Λ doubling of a ¹Π state: which way does it move, and how far?

The question. A diatomic hydride has a ¹Π state above a ¹Σ⁺ state. How does the splitting of a ¹Π rotational level respond to a change of isotope, bond length, orbital character, perturber or rotation?

Where the coupling comes from. Take singlet states, a rigid bond of length r, reduced mass μ and B = ħ²/(2μr²). Angular momenta are in units of ħ, and energies are quoted as wavenumbers. Let J be the total and L the electronic orbital angular momentum, both with projection Λ on the bond axis z. The rotational energy is B[(Jx − Lx)² + (Jy − Ly)²]. Include its J-independent part, B(Lx² + Ly² − Λ²), in the electronic energies E_Π and E_Σ. There remain BJ(J+1), common to all states, and the L-uncoupling term

V = −B(J₊L₋ + J₋L₊),

with J± = Jx ± iJy and likewise L±. Molecule-fixed components of J obey reversed commutation rules, so J₋ raises Λ. The element of V from Σ to Λ = 1 is therefore −M√(J(J+1)), where M = ⟨Π|BL₊|Σ⟩.

Where the factor 2 and the sign come from. Levels of parity (−1)^J are called e, those of opposite parity f. Thus Σ⁺ levels are e and Σ⁻ levels are f. For each J ≥ 1 the Π combinations (|Λ = 1⟩ ± |Λ = −1⟩)/√2 supply one of each. Since V conserves parity, the two couplings cancel in one combination and add in the other, to a squared element 2|M|²J(J+1). If every coupling is small compared with its gap, second-order perturbation theory gives

E(e) − E(f) = qJ(J+1), q = 2 ∑ ±|M|²/(E_Π − E_Σ). (1)

The sum runs over Σ states, with + for Σ⁺ and − for Σ⁻. A ¹Δ state offers both parities with equal couplings and drops out of the difference.

What pure precession counts. Van Vleck's pure precession assumes that the orbitals σ and π± share one radial function and one l, taken about the centre of mass, so that l₊σ = √(l(l+1)) π₊. Let a single Σ⁺ state perturb, with ΔE = E_Π − E_Σ. If one electron goes from σ to π while its singlet partner stays in an s orbital, |M|² = B²l(l+1) and

q = 2B²l(l+1)/ΔE, or 4B²/ΔE for l = 1. (2)

If instead the Σ⁺ state is σ² and the Π state is σπ, either electron can be promoted: L₊σσ = √(l(l+1)) (π₊σ + σπ₊). The last bracket is √2 times the normalised Π function, so |M|² doubles:

q = 4B²l(l+1)/ΔE, or 8B²/ΔE for l = 1. (3)

The reference case. Take a model of the silane-plasma ion SiH⁺, with masses 28 and 1 amu. Assume the configurations σ² and σπ, l = 1, r = 1.5 Å and ΔE = 25000 cm⁻¹. All numbers below belong to this model. Then B = 7.76 cm⁻¹, and (3) gives q₀ = 0.0193 cm⁻¹. At J = 10 the e level lies 2.12 cm⁻¹ above f. Each change starts from this case.

Replace H by D. With r and the electronic states fixed, q ∝ B² ∝ 1/μ². The reduced mass nearly doubles, so expect the same sign and a little over a quarter of the size. A mass of 2 amu gives B = 4.01 cm⁻¹ and q = 0.00516 cm⁻¹, which is 0.268 q₀.

Stretch the bond by 2 %. With ΔE and the orbitals fixed, q ∝ r⁻⁴, so expect a fall of about 8 %. Equation (3) gives q = 0.0178 cm⁻¹, a fall of 7.62 %.

Mix s character into σ. In both states let σ = √w p₀ + √(1−w) s, where p₀ is the former σ orbital and w its weight. Because l₊ annihilates s, M scales as √w and the splitting should shrink in proportion to w. For an assumed w = 0.5, q = 8wB²/ΔE = 0.00963 cm⁻¹. This equals the value from (2), so q alone cannot distinguish one pure p electron from a σ² pair with half p character.

Move the perturber, or change its symmetry. A Σ⁺ state at the same distance above Π pushes e down. A Σ⁻ state in the original position, with the same |M|, pushes f up. Either change should reverse the doublet at unchanged size, and (1) gives q = −0.0193 cm⁻¹ for both. Making both changes restores q₀.

Add a second Σ⁺ state. Let the π² state (π₊π₋ + π₋π₊)/√2 lie ΔE′ above Π, unmixed with σ². L₊ turns it into π₊σ + σπ₊, so its |M|² is 2B², half that of σ². It pushes e down and should prevail when it is less than half as far from Π as σ² is. Equation (1) becomes

q = 8B²/ΔE − 4B²/ΔE′.

An assumed ΔE′ = 10000 cm⁻¹ gives q = −0.00482 cm⁻¹: f now lies above e.

Compared with the reference case, the 2 % stretch, s mixing with w = 0.5 and deuteration shrink the splitting but keep e above f, whereas moving the perturber, changing its symmetry or adding the second Σ⁺ state at ΔE′ = 10000 cm⁻¹ puts f above e. The curves show E(e) − E(f) from (1) against J for one change at a time, with the other parameters at their reference values. All scale as J(J+1), so in second order each change multiplies the splitting by the same factor at every J.

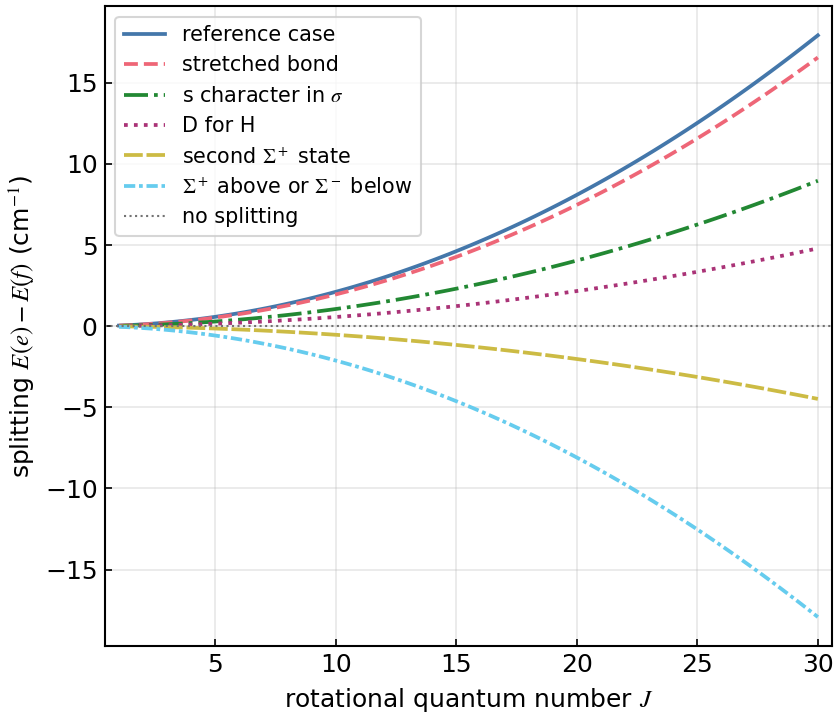

Raise J from 10 to 30. Equation (1) predicts growth by a factor of 8.45, to 17.920 cm⁻¹. Repulsion widens the gap, so diagonalisation should give slightly less. With the single σ² perturber, f is unshifted and the e levels form a 2 × 2 block. Its secular equation for the splitting S is

S(S + ΔE) = q₀J(J+1)ΔE.

The positive root is S = 17.907 cm⁻¹. It falls short of the second-order value by the fraction S/(S + ΔE) = 7.2 × 10⁻⁴.